# The pair-density Weizsäcker bound on the kinetic energy

## Conventions

We use Hartree atomic units. The state $\Psi$ of $N\ge 2$ electrons is normalised, antisymmetric and has finite kinetic energy. By antisymmetry every electron contributes equally, so

$$T=\frac N2\sum_{\text{spins}}\int|\nabla_1\Psi|^2\,d\mathbf r_1\cdots d\mathbf r_N .$$

The spin-summed pair density is

$$\rho_2(\mathbf r_1,\mathbf r_2)=N(N-1)\sum_{\text{spins}}\int|\Psi|^2\,d\mathbf r_3\cdots d\mathbf r_N .$$

It is non-negative, symmetric in its two arguments and normalised to $N(N-1)$. The density, normalised to $N$, follows from it:

$$\rho(\mathbf r_1)=\frac1{N-1}\int\rho_2(\mathbf r_1,\mathbf r_2)\,d\mathbf r_2 .$$

We define the Weizsäcker functional and its pair-density counterpart by

$$T_W[\rho]=\int\frac{|\nabla\rho|^2}{8\rho}\,d\mathbf r,\qquad T_2[\rho_2]=\frac1{N-1}\iint\frac{|\nabla_1\rho_2|^2}{8\rho_2}\,d\mathbf r_1\,d\mathbf r_2 .$$

An integrand is set to zero where its denominator vanishes. For a non-negative function $n$, the chain rule gives $|\nabla n|^2/(8n)=\tfrac12|\nabla\sqrt n|^2$.

## Problem 1. Integrating out variables

Let $F(\mathbf r,y)$ be a complex function such that $F$ and $\nabla F$ are square integrable. Here $\nabla$ acts on $\mathbf r$, and $\int dy$ covers any further coordinates and spin sums. With $n(\mathbf r)=\int|F|^2dy$, show that

$$\frac{|\nabla n|^2}{8n}\le\frac12\int|\nabla F|^2\,dy. \tag{1}$$

**Solution.** Differentiation gives $\nabla n=2\,\mathrm{Re}\int F^*\nabla F\,dy$. The triangle inequality and then the Cauchy–Schwarz inequality yield

$$|\nabla n|\le2\int|F|\,|\nabla F|\,dy\le2\sqrt n\left(\int|\nabla F|^2dy\right)^{1/2}.$$

Squaring and dividing by $8n$ gives (1). Where $n=0$, the left side of (1) is zero by convention and the inequality holds as well.

## Problem 2. The pair density bounds the kinetic energy

Show that $T\ge T_2[\rho_2]$.

**Solution.** Hold $\mathbf r_2$ fixed and apply (1) to $F=\sqrt{N(N-1)}\,\Psi$, with $\mathbf r=\mathbf r_1$. Let $y$ comprise all spins and the positions $\mathbf r_3,\dots,\mathbf r_N$. Then $n=\rho_2$, and

$$\frac{|\nabla_1\rho_2|^2}{8\rho_2}\le\frac{N(N-1)}2\sum_{\text{spins}}\int|\nabla_1\Psi|^2\,d\mathbf r_3\cdots d\mathbf r_N .$$

Integration over $\mathbf r_1$ and $\mathbf r_2$ turns the left side into $(N-1)T_2$ and the right side into $(N-1)T$. Division by $N-1$ completes the proof.

## Problem 3. Comparison with the Weizsäcker functional

(a) Show that $T_2[\rho_2]\ge T_W[\rho]$.

(b) Let $\rho_2$ be smooth and strictly positive, and assume that differentiation and integration may be interchanged. Express $\Delta=T_2-T_W$ through the conditional probability density

$$P(\mathbf r_2|\mathbf r_1)=\frac{\rho_2(\mathbf r_1,\mathbf r_2)}{(N-1)\rho(\mathbf r_1)},\qquad\int P\,d\mathbf r_2=1,$$

and find when $\Delta$ vanishes.

**Solution.** (a) Apply (1) to $F=\sqrt{\rho_2/(N-1)}$ with $y=\mathbf r_2$. Now $n=\rho$, so

$$\frac{|\nabla\rho(\mathbf r_1)|^2}{8\rho(\mathbf r_1)}\le\frac1{N-1}\int\frac{|\nabla_1\rho_2|^2}{8\rho_2}\,d\mathbf r_2 .$$

Integrating over $\mathbf r_1$ and using Problem 2, we obtain the chain

$$\boxed{\,T\ \ge\ \frac1{N-1}\iint\frac{|\nabla_1\rho_2|^2}{8\rho_2}\,d\mathbf r_1\,d\mathbf r_2\ \ge\ T_W[\rho]\,} \tag{2}$$

It holds for every state that meets the conventions above, whether or not it is an eigenstate of a Hamiltonian.

(b) Substituting $\rho_2=(N-1)\rho P$ gives

$$T_2=\frac18\iint\rho\,P\,\big|\nabla_1\ln\rho+\nabla_1\ln P\big|^2\,d\mathbf r_1\,d\mathbf r_2 .$$

The square of the first vector contributes $T_W$. The cross term vanishes, because $\int P\,\nabla_1\ln P\,d\mathbf r_2=\nabla_1\int P\,d\mathbf r_2=0$. What remains is

$$\Delta=\frac18\int d\mathbf r_1\,\rho(\mathbf r_1)\int d\mathbf r_2\,P\,|\nabla_1\ln P|^2 . \tag{3}$$

Thus $\Delta=0$ precisely when $P$ is independent of $\mathbf r_1$. In that case, integrating $\rho_2=(N-1)\rho P$ over $\mathbf r_1$ and using the symmetry of $\rho_2$ gives $P=\rho(\mathbf r_2)/N$. The second inequality of (2) is therefore an equality for the product $\rho_2=\frac{N-1}N\rho(\mathbf r_1)\rho(\mathbf r_2)$, and it is strict for every other pair density of this class.

## Problem 4. Two-electron singlets

A two-electron singlet is a symmetric spatial function $\Phi(\mathbf r_1,\mathbf r_2)$ times the normalised antisymmetric spin function.

(a) Show that $T=T_2$ if $\Phi$ is nodeless, meaning real and strictly positive.

(b) Show that for $N=2$ every non-negative, symmetric, normalised $\rho_2$ with finite $T_2$ comes from a fermionic state.

(c) Relate $\Delta$ to the Kohn–Sham kinetic energy $T_s[\rho]$, defined as the least kinetic energy of a Slater determinant with density $\rho$.

**Solution.** (a) Write $\Phi=|\Phi|e^{i\theta}$ with $|\Phi|>0$ and a smooth phase $\theta$. Since $\rho_2=2|\Phi|^2$, we have $T_2=\iint\big|\nabla_1|\Phi|\big|^2\,d\mathbf r_1d\mathbf r_2$, whereas

$$T=\iint|\nabla_1\Phi|^2\,d\mathbf r_1d\mathbf r_2=T_2+\iint|\Phi|^2|\nabla_1\theta|^2\,d\mathbf r_1d\mathbf r_2 .$$

A nodeless $\Phi$ has $\theta=0$, so $T=T_2$.

(b) The function $\Phi=\sqrt{\rho_2/2}$ is symmetric and normalised. Multiplied by the singlet spin function, it is an antisymmetric state with pair density $\rho_2$ and kinetic energy $T_2$.

(c) The determinant with the doubly occupied orbital $\sqrt{\rho/2}$ has density $\rho$ and kinetic energy $T_W$. By (2), no state with this density has less, so $T_s=T_W$. For a nodeless singlet, $\Delta$ is then the kinetic correlation energy:

$$T_c\equiv T-T_s=T_2-T_W=\Delta .$$

## Problem 5. What the functional does not enforce for more than two electrons

Call $\rho_2$ fermionically representable if it is the pair density of an antisymmetric $N$-electron state. For $\sigma>0$ and $-1<c<1$, consider the positive, symmetric, normalised trial function

$$\rho_2=\frac{N(N-1)}{\big(2\pi\sigma^2\sqrt{1-c^2}\big)^3}\exp\left[-\frac{r_1^2+r_2^2-2c\,\mathbf r_1\cdot\mathbf r_2}{2\sigma^2(1-c^2)}\right].$$

(a) Compute $T_2$ and $T_W$.

(b) Show that for $N>2$ some of these functions are not representable.

(c) For non-interacting electrons in the potential $v=\tfrac12\omega^2r^2$, minimise $T_2+\int v\rho\,d\mathbf r$ over all non-negative, symmetric, normalised $\rho_2$. Compare the minimum with the fermionic ground-state energy.

**Solution.** (a) Each Cartesian pair $(x_1,x_2)$ has a Gaussian distribution with zero mean, $\langle x_1^2\rangle=\langle x_2^2\rangle=\sigma^2$ and $\langle x_1x_2\rangle=c\sigma^2$. Consequently

$$\frac{\partial\ln\rho_2}{\partial x_1}=-\frac{x_1-cx_2}{\sigma^2(1-c^2)},\qquad\big\langle(x_1-cx_2)^2\big\rangle=\sigma^2(1-c^2).$$

The density is a Gaussian of variance $\sigma^2$ in each direction. Adding the three directions gives

$$T_2=\frac{3N}{8\sigma^2(1-c^2)},\qquad T_W=\frac{3N}{8\sigma^2}.$$

Both are finite throughout $-1<c<1$.

(b) In any state, $X=\sum_ix_i$ satisfies $\langle X^2\rangle\ge0$. This expectation value is fixed by the pair density:

$$\langle X^2\rangle=\int\rho\,x^2\,d\mathbf r+\iint\rho_2\,x_1x_2\,d\mathbf r_1d\mathbf r_2=N\sigma^2\,[1+(N-1)c].$$

Representability therefore requires $c\ge-1/(N-1)$. For $N>2$, the interval $-1<c<-1/(N-1)$ is not empty, and its members have finite $T_2$ but belong to no $N$-electron state. For instance, $N=3$ and $c=-3/4$ would give $\langle X^2\rangle=-3\sigma^2/2$.

(c) Problem 3(a) did not use representability, so $T_2\ge T_W$ holds for all trial functions. The sum $T_W+\int v\rho\,d\mathbf r$ is $N$ times the oscillator energy of the normalised orbital $\sqrt{\rho/N}$. By the variational principle it is at least $3N\omega/2$. The Gaussian with $c=0$ and $\sigma^2=1/(2\omega)$ attains this value, with kinetic and potential terms of $3N\omega/4$ each. The minimum is thus $3N\omega/2$, the energy of $N$ bosons in the lowest orbital.

By the Pauli principle that orbital holds two electrons, and each further electron has an energy of at least $5\omega/2$. Hence

$$E_0\ge\tfrac32N\omega+(N-2)\,\omega .$$

For $N>2$ the minimum lies below the fermionic ground-state energy. The functional alone neither excludes non-representable pair densities nor supplies the energy required by the Pauli principle.

## Problem 6. The Hooke atom: the pair-density functional

The Hooke atom consists of two electrons with Coulomb repulsion in a harmonic potential. At $\omega=1/2$,

$$H=-\tfrac12(\nabla_1^2+\nabla_2^2)+\tfrac18(r_1^2+r_2^2)+\frac1u,\qquad u=|\mathbf r_1-\mathbf r_2| .$$

Show that $\Phi=C\,(1+u/2)\,e^{-(r_1^2+r_2^2)/4}$ is the ground state. Evaluate $T_2$, and compare it with $T$ obtained from the energy balance.

**Solution.** The transformation to $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf u=\mathbf r_1-\mathbf r_2$ preserves volume and gives

$$H=\left(-\tfrac14\nabla_R^2+\tfrac14R^2\right)+\left(-\nabla_u^2+\frac{u^2}{16}+\frac1u\right),$$

$$\Phi=C\,e^{-R^2/2}f(u),\qquad f=\left(1+\frac u2\right)e^{-u^2/8}.$$

The Gaussian in $R$ is an eigenfunction of the first bracket with eigenvalue $3/4$. For the relative motion,

$$f'=\left(\frac12-\frac u4-\frac{u^2}8\right)e^{-u^2/8},$$

$$\nabla_u^2f=f''+\frac2uf'=\left(\frac1u-\frac34-\frac{5u}8+\frac{u^2}{16}+\frac{u^3}{32}\right)e^{-u^2/8}.$$

The second bracket therefore maps $f$ to $\tfrac54f$, and $E=2$. A strictly positive, normalisable eigenfunction of a Schrödinger operator is its ground state, so $\Phi$ describes a nodeless singlet ground state.

The radial integrals follow from $M_k=\int_0^\infty u^ke^{-u^2/4}du=2^k\,\Gamma\big(\tfrac{k+1}2\big)$. For the normalisation,

$$D\equiv\int_0^\infty u^2f^2\,du=M_2+M_3+\tfrac14M_4=8+5\sqrt\pi,\qquad C^2=\frac1{4\pi^{5/2}D}.$$

With $\rho_2=2\Phi^2$ and $\nabla_1=\tfrac12\nabla_R+\nabla_u$, the functional becomes

$$T_2=\left\langle\left|-\tfrac12\mathbf R+\hat{\mathbf u}\,\frac{f'}f\right|^2\right\rangle,$$

where $\hat{\mathbf u}=\mathbf u/u$ and the average is taken with $\Phi^2$. The cross term vanishes on averaging over directions, and $\langle R^2\rangle=3/2$. This leaves

$$T_2=\frac38+\frac1D\left(\frac{M_2-M_3}4+\frac{M_5-M_4}{16}+\frac{M_6}{64}\right)=\frac{10+7\sqrt\pi}{2D}.$$

The potential energies are

$$V_{\rm ext}=\frac38+\frac{M_4+M_5+M_6/4}{16D}=\frac{14+9\sqrt\pi}{2D},$$

$$V_{ee}=\frac{M_1+M_2+M_3/4}D=\frac{4+2\sqrt\pi}D .$$

Their values are 0.88814 and 0.44744 hartree. The energy balance gives $T=2-V_{\rm ext}-V_{ee}=(10+7\sqrt\pi)/(2D)$, which equals $T_2$, as Problem 4 requires.

## Problem 7. The Hooke atom: the complete chain

For the same state, find $\rho$ and $T_W$. Evaluate $\Delta$ independently from (3), and compare the three members of (2).

**Solution.** With $r=r_1$, integration of $2\Phi^2$ over $\mathbf r_2$ gives

$$\rho(r)=\frac{\sqrt2}{\pi D}\,e^{-r^2/2}\,Q(r),$$

where $Q$ is the average of $(1+u/2)^2=1+u+u^2/4$ with the weight $(2\pi)^{-3/2}e^{-r_2^2/2}$. The average of $u^2$ is $r^2+3$. The angular average of $u$ is $r_>+r_<^2/(3r_>)$, with $r_>$ and $r_<$ the larger and smaller of $r$ and $r_2$. The remaining radial integration yields

$$Q=\frac{7+r^2}4+\sqrt{\frac2\pi}\,e^{-r^2/2}+\left(r+\frac1r\right)\operatorname{erf}\frac r{\sqrt2}.$$

Since $\rho'/\rho=Q'/Q-r$,

$$T_W=\frac\pi2\int_0^\infty r^2\rho\left(\frac{Q'}Q-r\right)^2dr .$$

The conditional density and its logarithmic gradient are

$$P=\frac{(1+u/2)^2\,e^{-r_2^2/2}}{(2\pi)^{3/2}\,Q(r)},\qquad\nabla_1\ln P=\frac{\hat{\mathbf u}}{1+u/2}-\frac{\nabla Q}Q .$$

Averaged with $P$, this gradient vanishes, so its first term has mean $\nabla Q/Q$. The mean square of that term is $1/Q$, because the factor $(1+u/2)^2$ cancels. Equation (3) becomes

$$\Delta=\frac\pi2\int_0^\infty r^2\rho\left(\frac1Q-\frac{Q'^2}{Q^2}\right)dr .$$

Numerical quadrature of the two radial integrals completes the table.

| Quantity | Obtained from | Value (hartree) |
|---|---|---|
| $T$ | energy balance | 0.66442 |
| $T_2$ | pair density | 0.66442 |
| $T_W=T_s$ | density | 0.63525 |
| $\Delta=T_c$ | conditional density | 0.02917 |

The separately computed $\Delta$ agrees with $T_2-T_W$. For the Hooke atom at $\omega=1/2$, the chain (2) reads $T=T_2>T_W$: the first relation is an equality because the singlet is nodeless, and the second is strict because the factor $1+u/2$ makes $P$ depend on $\mathbf r_1$. The Weizsäcker functional accounts for 95.6 % of the kinetic energy. The pair-density functional also contains the remaining 4.4 %, the kinetic correlation energy of 0.02917 hartree.

The plot below shows the radial integrands of $T_W$ and $\Delta$ for the Hooke atom at $\omega=1/2$, together with their sum, whose area is $T_2=T=0.66442$ hartree. The sum lies above the Weizsäcker curve at every $r>0$, as (1) requires, and the narrow area between the two is the kinetic correlation energy. The integrand of $\Delta$ peaks at a smaller radius than that of $T_W$, and in the tail the Weizsäcker term accounts for almost all of the sum.

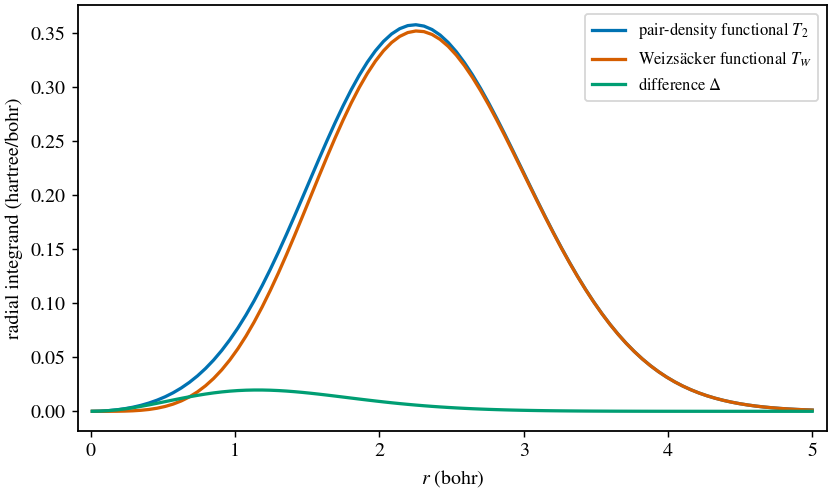

